\section*{How far can a surface energy move while the compound stays stable?}

Take a slab of HfO$_2$ cut along (100), with either oxygen or hafnium planes outermost on both faces. Changing the oxygen pressure over the solid changes the energy of each surface. This guide finds the full range of that change for a general compound A$_x$B$_y$, by two routes, and then returns to the slab with A = Hf, B = O, $x=1$, $y=2$. Cover the text below each \textbf{Predict} and answer before reading on.

\subsection*{1. Conventions}

Free energies and chemical potentials are per particle or per formula unit, at one fixed temperature $T$. Let $g$ be the free energy of one formula unit of bulk A$_x$B$_y$, and let $\mu_A^\circ$ and $\mu_B^\circ$ belong to the reference phases of A and B. The formation free energy is
\begin{equation}
\Delta G_f = g - x\mu_A^\circ - y\mu_B^\circ < 0 .
\label{form}
\end{equation}
For oxygen the reference is O$_2$ gas at a chosen pressure $p^\circ$, with $\mu_O^\circ=\tfrac12\mu_{O_2}(T,p^\circ)$. The oxygen end of the window is therefore the state $p=p^\circ$; for a condensed B it is the onset of precipitation of B. Free energies of condensed phases are taken as independent of the gas pressure.

The slab has free energy $G_s$, contains $n_A$ and $n_B$ atoms, and exposes a total area $A_s$, both faces included. A \emph{fixed termination} means that $G_s$, $n_A$, $n_B$ and $A_s$ do not change across the window. The surface energy is the excess over the atoms' reservoirs:
\begin{equation}
\gamma = \frac{G_s - n_A\mu_A - n_B\mu_B}{A_s}.
\label{gamma}
\end{equation}
For two unlike faces, $\gamma$ is their area-weighted mean.

\textbf{Predict.} Which combination of $n_A$ and $n_B$ stays the same when the slab is thickened by whole formula units?

Adding one formula unit raises $n_A$ by $x$ and $n_B$ by $y$. The combination
\begin{equation}
m = n_B - \frac{y}{x}\,n_A
\label{m}
\end{equation}
then changes by $y-(y/x)x=0$. It counts the B atoms in excess of the compound's composition, and a negative $m$ means a deficit of B.

\subsection*{2. The target}

The claim has two parts. First, $\mu_B$ can vary by at most $|\Delta G_f|/y$. Second, over this full width the surface energy of a fixed termination changes by
\begin{equation}
|\Delta\gamma| = \frac{|m|\,|\Delta G_f|}{y\,A_s}.
\label{target}
\end{equation}

\subsection*{3. Route one: follow the slope across the window}

\textbf{Step 1: tie the two potentials together.} Equilibrium with the bulk compound requires
\begin{equation}
x\mu_A + y\mu_B = g .
\label{bulk}
\end{equation}
At fixed $T$ the right side is constant, so
\begin{equation}
d\mu_A = -\frac{y}{x}\,d\mu_B .
\label{gd}
\end{equation}

\textbf{Predict.} As $\mu_B$ falls, which element threatens to precipitate?

Equation (\ref{gd}) makes $\mu_A$ rise as $\mu_B$ falls, so the threat is A.

\textbf{Step 2: find the window.} Neither element precipitates while $\mu_A\le\mu_A^\circ$ and $\mu_B\le\mu_B^\circ$. Put $\mu_A=(g-y\mu_B)/x$ into the first condition and solve for $\mu_B$:
\begin{equation}
\mu_B \ge \frac{g-x\mu_A^\circ}{y} = \mu_B^\circ+\frac{\Delta G_f}{y}.
\label{lower}
\end{equation}
The last form follows from (\ref{form}). Together with the upper bound this gives
\begin{equation}
\mu_B^\circ+\frac{\Delta G_f}{y}\le\mu_B\le\mu_B^\circ ,
\label{window}
\end{equation}
whose width is $|\Delta G_f|/y$. Any competing compound A$_p$B$_q$ with free energy $g'$ adds the condition $p\mu_A+q\mu_B\le g'$. An added condition can remove points from the window but cannot add any, hence ``at most''.

\textbf{Step 3: find the slope.} Differentiate (\ref{gamma}) at fixed termination. Since $G_s$ is constant,
\begin{equation}
A_s\,d\gamma = -n_A\,d\mu_A-n_B\,d\mu_B .
\label{dgamma}
\end{equation}

\textbf{Predict.} Use (\ref{gd}) to remove $d\mu_A$. What sign does the slope have for a surface rich in B?

Substitution gives
\begin{equation}
\frac{d\gamma}{d\mu_B}
= -\frac{1}{A_s}\left(n_B-\frac{y}{x}n_A\right)
= -\frac{m}{A_s}.
\label{slope}
\end{equation}
With $m>0$ the slope is negative: raising $\mu_B$ lowers the energy of a B-rich surface.

\textbf{Step 4: integrate.} The slope is constant, because $m$ and $A_s$ are. Going from the A end to the B end,
\begin{equation}
\gamma_B-\gamma_A
= -\int_{\mu_B^\circ+\Delta G_f/y}^{\mu_B^\circ}\frac{m}{A_s}\,d\mu_B
= \frac{m\,\Delta G_f}{y\,A_s}.
\label{route1}
\end{equation}
Here $\gamma_A$ and $\gamma_B$ are the values of $\gamma$ at coexistence with A and with B. Taking the magnitude gives (\ref{target}).

\subsection*{4. Route two: build the slab twice}

This route uses no derivative and no intermediate value of $\mu_B$. It compares two recipes for the same slab, one for each end of the window.

\textbf{Step 1: price one B atom at each end.} Where the compound coexists with B, an atom of B is drawn from its reference phase at the price $\mu_B^\circ$. Where the compound coexists with A, it is drawn by the reaction
\begin{equation}
\frac1y\,\mathrm{A}_x\mathrm{B}_y \longrightarrow \frac{x}{y}\,\mathrm{A}+\mathrm{B},
\label{price}
\end{equation}
which consumes compound worth $g/y$ and returns A worth $x\mu_A^\circ/y$. The price is $(g-x\mu_A^\circ)/y$, which lies below $\mu_B^\circ$ by $|\Delta G_f|/y$. If a reservoir offered B at a still lower potential, reaction (\ref{price}) with B passing into that reservoir would lower the total free energy, and the compound would decompose. If it offered B above $\mu_B^\circ$, B would pass into its reference phase. These two prices therefore bound the window and reproduce its width.

\textbf{Step 2: write the recipe at the B end.} The available phases are A$_x$B$_y$ and B. All A atoms must come from the compound, so $n_A/x$ formula units are needed.

\textbf{Predict.} How many atoms of B must be added to finish the slab?

The compound brings $(y/x)n_A$ atoms of B, so the remainder is $m$. If $m$ is negative, $|m|$ atoms are handed back. The work of forming the surfaces is the free energy of the slab minus that of its ingredients:
\begin{equation}
A_s\gamma_B = G_s-\frac{n_A}{x}\,g-m\,\mu_B^\circ .
\label{recB}
\end{equation}

\textbf{Step 3: write the recipe at the A end.} Now all B atoms come from the compound, so $n_B/y$ formula units are needed. The A atoms still to be added number
\begin{equation}
n_A-\frac{x}{y}n_B = -\frac{x}{y}\,m .
\label{restA}
\end{equation}
A B-rich slab therefore returns A to its reference phase. The work is
\begin{equation}
A_s\gamma_A = G_s-\frac{n_B}{y}\,g+\frac{x}{y}\,m\,\mu_A^\circ .
\label{recA}
\end{equation}

\textbf{Predict.} Subtract (\ref{recB}) from (\ref{recA}). Which quantity drops out, and which reaction is left?

The slab free energy $G_s$ drops out. Since $n_B/y-n_A/x=m/y$,
\begin{equation}
A_s(\gamma_A-\gamma_B)
= -\frac{m}{y}\left(g-x\mu_A^\circ-y\mu_B^\circ\right)
= -\frac{m\,\Delta G_f}{y}.
\label{route2}
\end{equation}
What remains is the decomposition of $m/y$ formula units into the elements. For $m>0$ this costs free energy, so $\gamma_A>\gamma_B$. Division by $A_s$ gives (\ref{target}), with the same sign as (\ref{route1}).

\subsection*{5. What each route assumes}

Both routes assume fixed $T$, a bulk compound of fixed composition, condensed phases whose free energies do not depend on gas pressure, and one set of reference phases for $\Delta G_f$ and for the ends of the window.

\textbf{Route one} assumes in addition that the compound is in exchange equilibrium at every $\mu_B$ along the path, and that $G_s$, $n_A$, $n_B$ and $A_s$ stay fixed all the way. In return it gives $\gamma$ at every point of the window, as a straight line of slope $-m/A_s$.

\textbf{Route two} assumes equilibrium at the two end states and the same slab in both. It needs no statement about states between them, and it gives no information about them.

\textbf{Predict.} Suppose the surface atoms rearrange between the ends at unchanged $n_A$, $n_B$ and $A_s$. What survives the subtraction in route two?

The slab free energies no longer cancel. With $G_s^A$ and $G_s^B$ for the two structures,
\begin{equation}
\gamma_A-\gamma_B = \frac{G_s^A-G_s^B}{A_s}-\frac{m\,\Delta G_f}{y\,A_s}.
\label{rearr}
\end{equation}
The first term is what the words ``fixed termination'' remove.

\subsection*{6. The two terminations of HfO$_2$(100)}

Take a model crystal with the cubic fluorite stacking. Along [100], planes of Hf alternate with planes of O. A surface cell of area $a^2/2$, with $a$ the cubic edge, holds one Hf atom in each Hf plane and two O atoms in each full O plane. Two equal faces give $A_s=a^2$.

\textbf{Predict.} An O-terminated slab has $N$ Hf planes and $N+1$ O planes. Find $m=n_O-2n_{Hf}$, then do the same for the Hf-terminated slab.

\begin{center}
\begin{tabular}{lccc}
Both faces & $n_{Hf}$ & $n_O$ & $m$ \\ \hline
O-terminated & $N$ & $2(N+1)$ & $2$ \\
Hf-terminated & $N+1$ & $2N$ & $-2$ \\
Half of the outer O removed & $N$ & $2N$ & $0$
\end{tabular}
\end{center}

With $y=2$ and $|m|=2$, equation (\ref{target}) becomes
\begin{equation}
|\Delta\gamma| = \frac{|\Delta G_f|}{a^2}
\label{hfo}
\end{equation}
for each of the first two terminations. From the Hf end to the O end, the O-terminated surface falls by this amount and the Hf-terminated surface rises by it. Their sum is constant. The half-covered surface has a range of zero.

Assume $a=5$~\AA{} and $\Delta G_f=-11$~eV per formula unit at $T=1000$~K. These are parameters of the model, and so are the results that follow from them. The oxygen potential spans 5.50 eV, and each surface energy changes by 0.440 eV\,\AA$^{-2}$, or 7.05 J\,m$^{-2}$.

The O-terminated line falls by as much as the Hf-terminated line rises, while the half-covered surface stays level between them. Each line shows the change in $\gamma$ from its own value at the Hf end, plotted against $\mu_O-\mu_O^\circ$ across the window for $a=5$~\AA{} and $\Delta G_f=-11$~eV at $T=1000$~K. The common starting point is therefore a choice of zero and does not tell which termination has the lower energy.

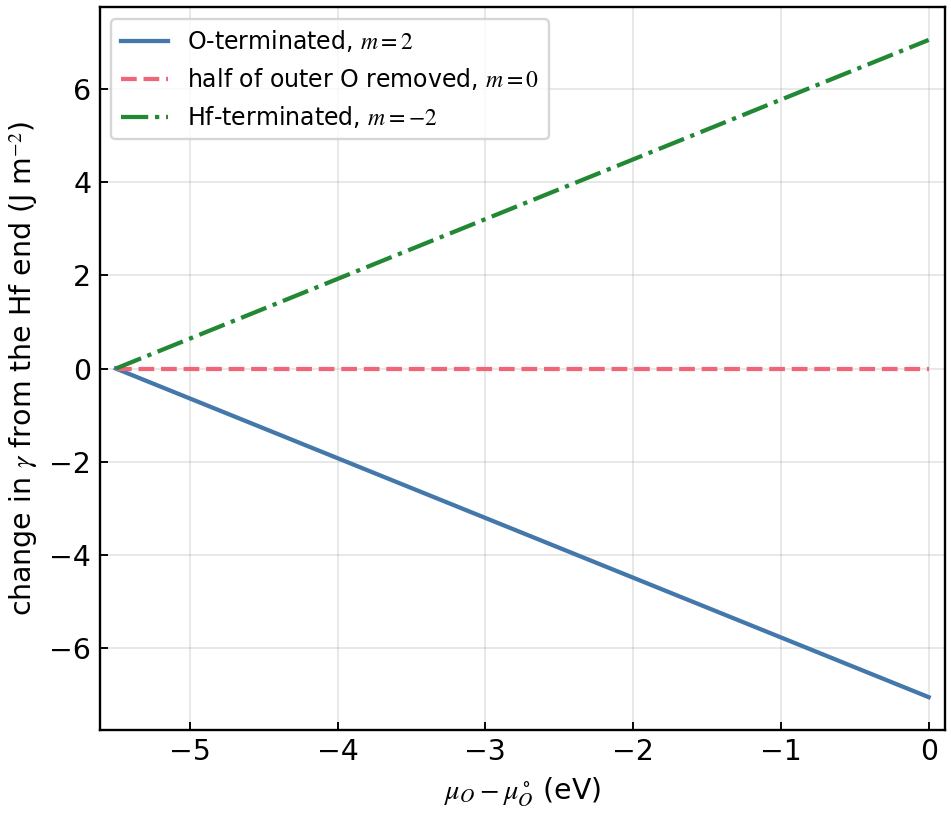

\textbf{Predict.} What happens if $m=2$ is combined with the area $a^2/2$ of one face?

The result doubles to a false 14.1 J\,m$^{-2}$. The excess of two oxygen atoms belongs to two faces. One face carries $m=1$ on an area $a^2/2$, which restores (\ref{hfo}).

\subsection*{7. Translate the window into oxygen pressure}

For ideal O$_2$ gas,
\begin{equation}
\mu_O=\mu_O^\circ+\tfrac12 k_BT\ln\frac{p}{p^\circ}.
\label{gas}
\end{equation}
Setting $\mu_O-\mu_O^\circ=\Delta G_f/2$ at the Hf end gives
\begin{equation}
\log_{10}\frac{p_{\min}}{p^\circ}=\frac{\Delta G_f}{k_BT\ln 10}.
\label{pmin}
\end{equation}
In the model this places the Hf end 55.4 decades below $p^\circ$. Here $p$ labels the oxygen potential through (\ref{gas}).

\textbf{Predict.} By how much does the O-terminated surface energy rise when $p$ falls by one decade?

One decade lowers $\mu_O$ by $\tfrac12k_BT\ln10$. Multiplication by the slope magnitude $2/a^2$ gives $k_BT\ln10/a^2$, which is 0.127 J\,m$^{-2}$. This step times the number of decades in (\ref{pmin}) returns (\ref{hfo}).

\subsection*{8. Does the preferred termination switch?}

Let $D=\gamma_O-\gamma_{Hf}$ be the difference between the O-terminated and Hf-terminated surface energies, and let $D_0$ be its value at the Hf end.

\textbf{Predict.} How much does $D$ change across the window?

The two surface energies move by equal amounts in opposite directions, so $D$ falls from $D_0$ to $D_0-2|\Delta G_f|/a^2$. It passes through zero inside the window if
\begin{equation}
0<D_0<\frac{2|\Delta G_f|}{a^2}.
\label{switch}
\end{equation}
In the model the upper limit is 14.1 J\,m$^{-2}$. If $D_0$ is negative, the O-terminated surface has the lower energy of the two throughout the window. If $D_0$ exceeds the upper limit, the Hf-terminated surface does.